\section*{Laboratory expectation values of $\vec\Sigma$ and $\beta\vec\Sigma$}

\paragraph{Premises and conventions.}
A free particle of mass $m>0$ obeys the Dirac equation, read as a one-particle wave equation with the probability density $\psi^\dagger\psi$. Units are such that $\hbar=c=1$ until the numerical illustration. The metric has the signature $(+,-,-,-)$, Greek indices run from 0 to 3, Latin indices label Cartesian components, and repeated indices are summed. In the laboratory the particle has the momentum $\vec p$ of magnitude $p$, the energy $E=+\sqrt{p^2+m^2}$ and the speed $v=p/E$. For $p>0$ the direction $\vec n=\vec p/p$ splits any vector, including a vector of matrices, into
\begin{equation}
\vec a_\parallel=\vec n\,(\vec n\cdot\vec a),\qquad \vec a_\perp=\vec a-\vec a_\parallel .
\end{equation}
The Hamiltonian is $H=\vec\alpha\cdot\vec p+\beta m$. We use the Dirac representation, written in $2\times2$ blocks with the Pauli matrices $\vec\sigma$:
\begin{equation}
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\vec\alpha=\begin{pmatrix}0&\vec\sigma\\ \vec\sigma&0\end{pmatrix},\quad
\vec\Sigma=\begin{pmatrix}\vec\sigma&0\\0&\vec\sigma\end{pmatrix},\quad
\gamma_5=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
Here $\gamma^0=\beta$, $\gamma^i=\beta\alpha_i$ and $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$. The adjoint spinor is $\bar u=u^\dagger\beta$, and the spin operator is $\vec\Sigma/2$.

\paragraph{Why both matrices are observables.}
The Pauli matrices obey
\begin{equation}\label{pauli}
\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k ,
\end{equation}
with $\epsilon_{123}=1$, and the $\Sigma_i$ obey the same rule block by block. Multiplication of the blocks also gives
\begin{equation}\label{alg}
\vec\alpha=\gamma_5\vec\Sigma,\qquad [\gamma_5,\vec\Sigma]=[\beta,\vec\Sigma]=0,\qquad \{\beta,\gamma_5\}=0,\qquad \beta^2=\gamma_5^2=1 ,
\end{equation}
from which $H^2=E^2$ follows. Since $\beta$ and $\vec\Sigma$ are Hermitian and commute, $\beta\vec\Sigma$ is Hermitian too. For a unit vector $\vec e$, both $\vec e\cdot\vec\Sigma$ and $\beta\,\vec e\cdot\vec\Sigma$ have unit square and zero trace, so each has the eigenvalues $+1$ and $-1$, twice each. The two matrices agree on the upper pair of components and differ in sign on the lower pair.

\paragraph{Where the spinor comes from.}
Insert $\psi=u\,e^{i\vec p\cdot\vec x-iEt}$ into $i\partial_t\psi=H\psi$, and call the upper and lower two-spinors of $u$ $\varphi$ and $\eta$. The equation $Hu=Eu$ becomes
\begin{equation}
(E-m)\varphi=\vec\sigma\cdot\vec p\;\eta,\qquad (E+m)\eta=\vec\sigma\cdot\vec p\;\varphi .
\end{equation}
The second equation fixes $\eta$. The first then holds for every $\varphi$, because $(\vec\sigma\cdot\vec p)^2=p^2=(E-m)(E+m)$. Choose $\varphi=\sqrt{E+m}\,\chi$ with $\chi^\dagger\chi=1$. Using $p/\sqrt{E+m}=\sqrt{E-m}$, we obtain
\begin{equation}\label{u}
u(\chi)=\begin{pmatrix}\sqrt{E+m}\;\chi\\ \sqrt{E-m}\;\vec\sigma\cdot\vec n\,\chi\end{pmatrix}.
\end{equation}
The matrix $\vec\sigma\cdot\vec n$ is Hermitian with unit square, so the two blocks have the squared norms $E+m$ and $E-m$. Their sum and difference are
\begin{equation}\label{norm}
u^\dagger u=2E,\qquad \bar uu=2m .
\end{equation}

\paragraph{The frame to which the polarisation refers.}
Define the polarisation vector by
\begin{equation}
\vec\zeta=\chi^\dagger\vec\sigma\chi .
\end{equation}
Expanding the Hermitian matrix $\chi\chi^\dagger$ in the unit matrix and the Pauli matrices gives $\chi\chi^\dagger=(1+\vec\zeta\cdot\vec\sigma)/2$. This matrix is a projector onto $\chi$, which requires $|\vec\zeta|=1$ and $\vec\zeta\cdot\vec\sigma\,\chi=\chi$.

At rest the spinor is $u_0$, with the upper block $\sqrt{2m}\,\chi$ and a vanishing lower block. Since $\beta u_0=u_0$, both $\vec\Sigma$ and $\beta\vec\Sigma$ have the expectation value $\vec\zeta$ in that state. The boost without rotation that gives the particle the momentum $\vec p$ has the rapidity $y$, with $\cosh y=E/m$ and $\sinh y=p/m$. By the transformation law of Dirac spinors it acts as
\begin{equation}
S=\exp\Big(\frac y2\,\vec\alpha\cdot\vec n\Big)=\cosh\frac y2+\vec\alpha\cdot\vec n\,\sinh\frac y2 ,
\end{equation}
where $(\vec\alpha\cdot\vec n)^2=1$ was used to sum the series. The half-angle formulas give $\sqrt{2m}\cosh(y/2)=\sqrt{E+m}$ and $\sqrt{2m}\sinh(y/2)=\sqrt{E-m}$, so $Su_0$ is the spinor \eqref{u} with the same $\chi$. Thus $\vec\zeta$ is the polarisation in the rest frame that is connected with the laboratory by this boost, and $\vec\zeta_\parallel$ and $\vec\zeta_\perp$ are its parts along and across the boost direction.

\paragraph{Which norm to divide by.}
Take periodic boundary conditions in a box of volume $V$ for which $\vec p$ is an allowed momentum. By \eqref{norm} the normalised wave function is $\psi/\sqrt{2EV}$. For a constant matrix $A$ the exponentials cancel in $\psi^\dagger A\psi$, and the volume cancels on integration:
\begin{equation}\label{mean}
\langle A\rangle=\frac{u^\dagger Au}{u^\dagger u}=\frac{\bar u\,\beta A\,u}{2E}.
\end{equation}
This is what is meant by a laboratory expectation value. It is independent of time whether or not $A$ commutes with $H$, because the state is stationary. Its denominator is the frame-dependent $2E$, and the choice $A=\beta$ gives
\begin{equation}\label{beta}
\langle\beta\rangle=\frac{\bar uu}{u^\dagger u}=\frac mE .
\end{equation}
The passage from $u^\dagger$ to $\bar u$ in \eqref{mean} moves a factor $\beta$. The bilinear $\bar u\beta\vec\Sigma u$ therefore belongs to $\langle\vec\Sigma\rangle$, and the bilinear $\bar u\vec\Sigma u$ belongs to $\langle\beta\vec\Sigma\rangle$.

\paragraph{The spin four-vector, written out.}
Define $s^\mu$ as the four-vector with the components $(0,\vec\zeta\,)$ in the rest frame. The boost leaves the transverse part unchanged, multiplies the longitudinal part by $\cosh y$, and produces the time component $\vec n\cdot\vec\zeta\,\sinh y$. In the laboratory,
\begin{equation}\label{s}
s^0=\frac{\vec p\cdot\vec\zeta}{m},\qquad \vec s=\frac Em\,\vec\zeta_\parallel+\vec\zeta_\perp .
\end{equation}
These components reproduce the two invariants of the rest frame:
\begin{equation}
p_\mu s^\mu=Es^0-\vec p\cdot\vec s=0,\qquad
s_\mu s^\mu=\frac{p^2-E^2}{m^2}\,|\vec\zeta_\parallel|^2-|\vec\zeta_\perp|^2=-1 .
\end{equation}
For a moving particle with $\vec\zeta_\parallel\neq0$, the length of $\vec s$ exceeds 1. The expectation value of any $\vec e\cdot\vec\Sigma$ lies between $-1$ and $1$, so $\vec s$ itself cannot be $\langle\vec\Sigma\rangle$ in such a state.

\paragraph{The polarisation of the lower block.}
Equation \eqref{pauli} gives $\sigma_i\,(\vec\sigma\cdot\vec n)=2n_i-(\vec\sigma\cdot\vec n)\,\sigma_i$. Multiplying from the left by $\vec\sigma\cdot\vec n$ yields
\begin{equation}\label{turn}
(\vec\sigma\cdot\vec n)\,\vec\sigma\,(\vec\sigma\cdot\vec n)=2\vec n\,(\vec\sigma\cdot\vec n)-\vec\sigma=\vec\sigma_\parallel-\vec\sigma_\perp .
\end{equation}
The normalised two-spinor $\vec\sigma\cdot\vec n\,\chi$ in the lower block of \eqref{u} consequently has the polarisation $\vec\zeta_\parallel-\vec\zeta_\perp$. This is $\vec\zeta$ rotated through the angle $\pi$ about the momentum. The two blocks agree in their longitudinal polarisation and are opposite in their transverse polarisation.

\paragraph{Proof of the axial-vector identity.}
By \eqref{alg}, $\beta\gamma^0\gamma_5=\gamma_5$ and $\beta\gamma^i\gamma_5=\alpha_i\gamma_5=\Sigma_i$. The components of the axial bilinear are therefore
\begin{equation}\label{comp}
\bar u\gamma^0\gamma_5u=u^\dagger\gamma_5u,\qquad \bar u\gamma^i\gamma_5u=u^\dagger\Sigma_iu .
\end{equation}
The matrix $\gamma_5$ exchanges the blocks, so the time component consists of two equal cross terms:
\begin{equation}
u^\dagger\gamma_5u=2\sqrt{(E+m)(E-m)}\;\chi^\dagger\vec\sigma\cdot\vec n\,\chi=2\,\vec p\cdot\vec\zeta .
\end{equation}
The matrix $\vec\Sigma$ acts within each block, and \eqref{turn} supplies the lower contribution:
\begin{equation}\label{blocks}
u^\dagger\vec\Sigma u=(E+m)\,\vec\zeta+(E-m)(\vec\zeta_\parallel-\vec\zeta_\perp)=2E\,\vec\zeta_\parallel+2m\,\vec\zeta_\perp .
\end{equation}
Comparison with \eqref{s} shows that each component is $2m$ times the corresponding component of $s^\mu$:
\begin{equation}\label{axial}
\bar u\gamma^\mu\gamma_5u=2m\,s^\mu .
\end{equation}
The factor $2m$ belongs to the normalisation \eqref{norm}. The sign belongs to the stated definition of $\gamma_5$ and to the order of the matrices: since $\gamma_5$ anticommutes with $\gamma^\mu$, the order $\gamma_5\gamma^\mu$ gives $-2ms^\mu$.

\paragraph{The step to $\langle\vec\Sigma\rangle$.}
Divide \eqref{axial} by $u^\dagger u=2E$ and use \eqref{comp}:
\begin{equation}\label{div}
\langle\gamma_5\rangle=\frac mE\,s^0=v\,\vec n\cdot\vec\zeta,\qquad \langle\vec\Sigma\rangle=\frac mE\,\vec s .
\end{equation}
With $\vec s$ from \eqref{s}, the first result is
\begin{equation}\label{R1}
\boxed{\;\langle\vec\Sigma\rangle=\vec\zeta_\parallel+\frac mE\,\vec\zeta_\perp\;}
\end{equation}
Two factors have met here. The boost stretches the longitudinal part of $\vec s$ by $E/m$, and the division by the laboratory density multiplies all of $\vec s$ by $m/E$. They cancel along the momentum. Across the momentum the second factor remains, which is why the transverse part of $\langle\vec\Sigma\rangle$ is reduced although the boost leaves the transverse part of $\vec s$ unchanged.

\paragraph{The further step that $\langle\beta\vec\Sigma\rangle$ needs.}
The bilinear $\bar u\vec\Sigma u$ is not among the four components of \eqref{axial}. From $\Sigma_3=i\gamma^1\gamma^2$ and its cyclic permutations, it consists of the space-space components of the tensor $\bar u\sigma^{\mu\nu}u$, where $\sigma^{\mu\nu}=(i/2)[\gamma^\mu,\gamma^\nu]$. The Dirac equation links it to the axial vector. Since $Hu=Eu$ and $u^\dagger H=Eu^\dagger$, every constant matrix $A$ satisfies
\begin{equation}\label{anti}
\langle\{H,A\}\rangle=2E\,\langle A\rangle .
\end{equation}
Take $A=\Sigma_i$. The kinetic part of $H$ contributes $\gamma_5p_j\{\Sigma_j,\Sigma_i\}=2p_i\gamma_5$, and the mass term contributes $2m\beta\Sigma_i$. Hence
\begin{equation}
\{H,\vec\Sigma\}=2\vec p\,\gamma_5+2m\,\beta\vec\Sigma ,
\end{equation}
and \eqref{anti} becomes
\begin{equation}
E\,\langle\vec\Sigma\rangle=\vec p\,\langle\gamma_5\rangle+m\,\langle\beta\vec\Sigma\rangle .
\end{equation}
Both $\langle\vec\Sigma\rangle$ and $\langle\gamma_5\rangle$ are known from \eqref{div}. Solving for the remaining term, which is allowed because $m>0$, gives
\begin{equation}
\langle\beta\vec\Sigma\rangle=\vec s-\frac{s^0}{E}\,\vec p=\vec\zeta_\perp+\Big(\frac Em-\frac{p^2}{mE}\Big)\vec\zeta_\parallel ,
\end{equation}
where $\vec p\,(\vec p\cdot\vec\zeta\,)=p^2\vec\zeta_\parallel$ was used. The bracket equals $(E^2-p^2)/(mE)=m/E$, so the second result is
\begin{equation}\label{R2}
\boxed{\;\langle\beta\vec\Sigma\rangle=\frac mE\,\vec\zeta_\parallel+\vec\zeta_\perp\;}
\end{equation}
The time component of the axial vector is thus needed as well as its space components. No expansion in $v$ was made: \eqref{R1} and \eqref{R2} hold at any momentum for a free positive-energy plane wave with $m>0$.

\paragraph{Both results from two weights.}
The upper and lower blocks of \eqref{u} carry the fractions
\begin{equation}\label{w}
w_\pm=\frac{E\pm m}{2E},\qquad w_++w_-=1,\qquad w_+-w_-=\frac mE
\end{equation}
of the norm. Inserting $\beta$ reverses the sign of the lower contribution in \eqref{blocks}, so that
\begin{align}
\langle\vec\Sigma\rangle&=w_+\vec\zeta+w_-(\vec\zeta_\parallel-\vec\zeta_\perp),\\
\langle\beta\vec\Sigma\rangle&=w_+\vec\zeta-w_-(\vec\zeta_\parallel-\vec\zeta_\perp).
\end{align}
The second line confirms \eqref{R2} without the anticommutator. Where the contributions of the blocks add, the coefficient is 1; where they subtract, it is $m/E$. Adding the two lines removes the lower block and recovers the rest-frame polarisation without a resolution along $\vec n$:
\begin{equation}\label{inv}
\vec\zeta=\frac{E}{E+m}\,\big(\langle\vec\Sigma\rangle+\langle\beta\vec\Sigma\rangle\big).
\end{equation}

\paragraph{The unreduced components are conserved.}
The mass term of $H$ commutes with both $\vec\Sigma$ and $\beta\vec\Sigma$. For the kinetic term, \eqref{pauli} and \eqref{alg} give $\gamma_5p_j[\Sigma_j,\Sigma_i]$ in the first case and $-\beta\gamma_5p_j\{\Sigma_j,\Sigma_i\}$ in the second, because $\beta$ anticommutes with $\gamma_5$. Therefore
\begin{equation}
[H,\vec\Sigma]=2i\,\vec\alpha\times\vec p,\qquad [H,\beta\vec\Sigma]=-2\beta\gamma_5\,\vec p .
\end{equation}
The first commutator is transverse and the second is longitudinal. It follows that $\vec\Sigma_\parallel$ and $\beta\vec\Sigma_\perp$ commute with $H$, and so does
\begin{equation}
\vec O=\vec\Sigma_\parallel+\beta\vec\Sigma_\perp .
\end{equation}
This matrix acts as $\vec\sigma$ on the upper block and as $\vec\sigma_\parallel-\vec\sigma_\perp$ on the lower block. By \eqref{turn}, $(\vec\sigma_\parallel-\vec\sigma_\perp)(\vec\sigma\cdot\vec n)=(\vec\sigma\cdot\vec n)\,\vec\sigma$, so in both blocks of \eqref{u} it replaces $\chi$ by $\vec\sigma\chi$:
\begin{equation}\label{O}
O_i\,u(\chi)=u(\sigma_i\chi),\qquad \langle\vec O\rangle=\vec\zeta,\qquad \vec\zeta\cdot\vec O\,u=u .
\end{equation}
The rest-frame polarisation is thus the laboratory expectation value of a conserved operator. The parts of $\vec\Sigma$ and $\beta\vec\Sigma$ that make up this operator are those with the coefficient 1 in \eqref{R1} and \eqref{R2}.

\paragraph{Why the other components share the factor $m/E$.}
The remaining parts are $\vec\Sigma_\perp=\beta\vec O_\perp$ and $\beta\vec\Sigma_\parallel=\beta\vec O_\parallel$. Each is a conserved operator multiplied by $\beta$. To isolate the effect of that factor, define $K$ by
\begin{equation}
\beta=\frac{m}{E^2}\,H+K .
\end{equation}
From $\{H,\beta\}=2m$ and $H^2=E^2$ we find
\begin{equation}\label{K}
\{H,K\}=2m-2m=0,\qquad K^2=1-\frac{2m^2}{E^2}+\frac{m^2}{E^2}=v^2 .
\end{equation}
The first relation gives $HKu=-E\,Ku$. Thus $K$ turns a positive-energy spinor into a negative-energy spinor of the same momentum, which is orthogonal to both positive-energy solutions because $H$ is Hermitian. Between positive-energy spinors of this momentum, $\beta$ may therefore be replaced by $m/E$. Since $\vec O$ keeps a spinor within that space, $\langle\beta\vec O\rangle=(m/E)\,\vec\zeta$, which contains both reduced terms and extends \eqref{beta}.

\paragraph{A short $\langle\vec\Sigma\rangle$ in a pure state.}
Let $\vec\zeta=\vec e$ be a unit vector perpendicular to $\vec p$. Equation \eqref{O} then reads $\beta\,\vec e\cdot\vec\Sigma\,u=u$, so the state is an eigenstate of $\beta\,\vec e\cdot\vec\Sigma$. Multiplication by $\beta$ gives
\begin{equation}
\vec e\cdot\vec\Sigma\,u=\beta u=\frac mE\,u+Ku .
\end{equation}
By \eqref{K} the last term has the squared norm $v^2u^\dagger u$, so for $p>0$ the state is not an eigenstate of $\vec e\cdot\vec\Sigma$. The variance is
\begin{equation}\label{var}
\langle(\vec e\cdot\vec\Sigma)^2\rangle-\langle\vec e\cdot\vec\Sigma\rangle^2=1-\frac{m^2}{E^2}=v^2 .
\end{equation}
The projectors onto the eigenvalues $\pm1$ are $(1\pm\vec e\cdot\vec\Sigma)/2$, and their expectation values are the weights $w_\pm$ of \eqref{w}. A length $|\langle\vec\Sigma\rangle|<1$ thus occurs in a completely polarised state and does not by itself indicate a mixture.

\paragraph{Partial polarisation.}
Consider a statistical mixture of positive-energy plane waves with one momentum, the probabilities $q_k$ and the unit polarisation vectors $\vec\zeta_k$. The denominator $2E$ in \eqref{mean} is the same for all members, and \eqref{R1} and \eqref{R2} are linear in the polarisation. Both results, and with them \eqref{inv}, therefore hold for the mixture with
\begin{equation}
\vec\zeta=\sum_kq_k\vec\zeta_k,\qquad P=|\vec\zeta\,|\le1 .
\end{equation}
The bound follows from the triangle inequality, and $P$ is the degree of polarisation.

\paragraph{Lengths, directions and limits.}
Let $\theta$ be the angle between $\vec\zeta$ and $\vec n$, with $P>0$. Squaring the two results and using $m^2/E^2=1-v^2$ gives
\begin{equation}
|\langle\vec\Sigma\rangle|^2=P^2(1-v^2\sin^2\theta),\qquad |\langle\beta\vec\Sigma\rangle|^2=P^2(1-v^2\cos^2\theta).
\end{equation}
For $0<\theta<\pi/2$ both vectors lie in the plane of $\vec n$ and $\vec\zeta$. The ratio of the transverse to the longitudinal part gives their angles to the momentum:
\begin{equation}
\tan\theta_\Sigma=\frac mE\tan\theta,\qquad \tan\theta_{\beta\Sigma}=\frac Em\tan\theta .
\end{equation}
For a moving particle, $\langle\vec\Sigma\rangle$ is turned from $\vec\zeta$ towards the momentum and $\langle\beta\vec\Sigma\rangle$ away from it. As $p\to0$ both tend to $\vec\zeta$ for every $\vec n$, so the undefined direction of a vanishing momentum causes no ambiguity. As $E/m\to\infty$ at fixed $\vec\zeta$, the first tends to $\vec\zeta_\parallel$ and the second to $\vec\zeta_\perp$.

\paragraph{Where the rest of the angular momentum is.}
Take a wave packet whose momentum-space wave function at $t=0$ is $f(\vec p\,)\,u/\sqrt{2E}$, with the same $\chi$ at every momentum. Let $f$ be real, smooth and rapidly decreasing, with $\int f^2d^3p=1$. A constant matrix does not connect different momenta, so the packet's expectation values of $\vec\Sigma$ and $\beta\vec\Sigma$ are the averages of \eqref{R1} and \eqref{R2} with the weight $f^2$.

The orbital angular momentum about the origin is $\vec L=-i\,\vec p\times\nabla_p$. Its action on $f$ contributes the integral of $f\vec Lf=\vec L(f^2)/2$, which vanishes on integration by parts. It annihilates functions of $E$, and hence the upper block of $u/\sqrt{2E}$. In the lower block, $\vec\sigma\cdot\vec p\,\chi/\sqrt{2E(E+m)}$, it replaces $\vec\sigma\cdot\vec p$ by $-i\,\vec p\times\vec\sigma$. Equation \eqref{pauli} gives
\begin{equation}
-i\,(\vec\sigma\cdot\vec p\,)(\vec p\times\vec\sigma)=-\vec p\times(\vec p\times\vec\sigma)=p^2\,\vec\sigma_\perp .
\end{equation}
With $p^2/[2E(E+m)]=w_-$ it follows that
\begin{equation}\label{L}
\langle\vec L\rangle=\int f^2\,w_-\,\vec\zeta_\perp\,d^3p,\qquad
\langle\vec L+\tfrac12\vec\Sigma\rangle=\tfrac12\vec\zeta ,
\end{equation}
where the second equation uses \eqref{R1} and $w_-+m/(2E)=1/2$. In this packet the amount by which the transverse spin falls short of $\vec\zeta_\perp/2$ is present as orbital angular momentum. By linearity, \eqref{L} also holds for a mixture of such packets with a common $f$.

\paragraph{Numerical illustration: electrons before a gold Mott target.}
Electrons of kinetic energy $T=120$ keV travel along $z$ towards a gold target and are polarised along $x$. We treat them as free plane waves in a field-free region before the target, so no property of gold enters. The model beam has an assumed degree of polarisation $P=0.8$. With $c$ restored and the electron rest energy $mc^2=511.0$ keV,
\begin{equation}
E=T+mc^2=631.0\ \mathrm{keV},\qquad pc=\sqrt{E^2-m^2c^4}=370.2\ \mathrm{keV}.
\end{equation}
The speed is $v/c=pc/E=0.587$, and the reduction factor is $mc^2/E=0.810$. The blocks of the spinor carry the weights $w_+=0.905$ and $w_-=0.095$. Because $\vec\zeta_\parallel=0$, the $y$ and $z$ components of both expectation values vanish, and \eqref{R1} and \eqref{R2} reduce to
\begin{equation}
\langle\Sigma_x\rangle=\frac{mc^2}{E}\,P,\qquad \langle\beta\Sigma_x\rangle=P .
\end{equation}
The table compares the model beam with a completely polarised one. Its last two rows refer to the packet of \eqref{L}, in the limit where $f^2$ is concentrated at the beam momentum.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $P=1$ & $P=0.8$\\
\hline
$\langle\beta\Sigma_x\rangle$ & 1 & 0.800\\
$\langle\Sigma_x\rangle$ & 0.810 & 0.648\\
Probability of $\beta\Sigma_x=+1$ & 1 & 0.900\\
Probability of $\Sigma_x=+1$ & 0.905 & 0.824\\
Spin, $\langle\Sigma_x\rangle/2$ & 0.405 & 0.324\\
Orbital part, $\langle L_x\rangle/\hbar$ & 0.095 & 0.076\\
\hline
\end{tabular}
\end{center}

In each column the last two rows add up to $P/2$. For the completely polarised beam $\beta\Sigma_x$ has a sharp value, whereas by \eqref{var} $\Sigma_x$ has the standard deviation $v/c=0.587$. For the model beam, \eqref{inv} returns the polarisation 0.800 from the first two rows. The transverse rest-frame polarisation that reaches the target equals $\langle\beta\Sigma_x\rangle$, and $\langle\Sigma_x\rangle$ lies below it by the fraction $1-mc^2/E=T/E$, which is 19.0 percent at this energy.

Whereas $\langle\beta\Sigma_x\rangle$ equals $P$ at every kinetic energy, $\langle\Sigma_x\rangle$ agrees with it only for $T\ll mc^2$ and falls towards zero for $T\gg mc^2$, as the figure shows for a fixed transverse polarisation $P=0.8$. The rising curve is $2\langle L_x\rangle/\hbar$ for the packet of \eqref{L}, and it equals the gap between the other two. Spin and orbital motion carry equal shares of the angular momentum at $T=mc^2$; the model beam, at 120 keV, lies on the side where the spin dominates.

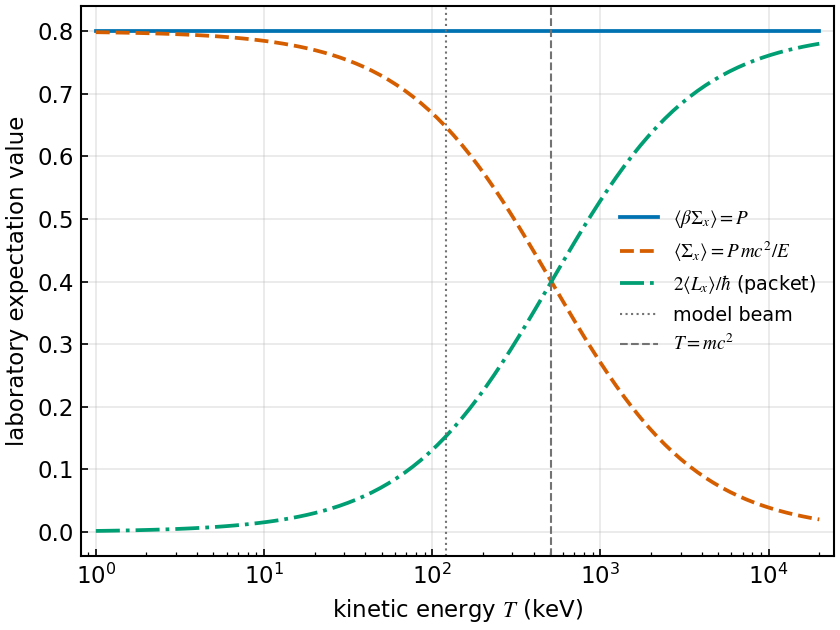

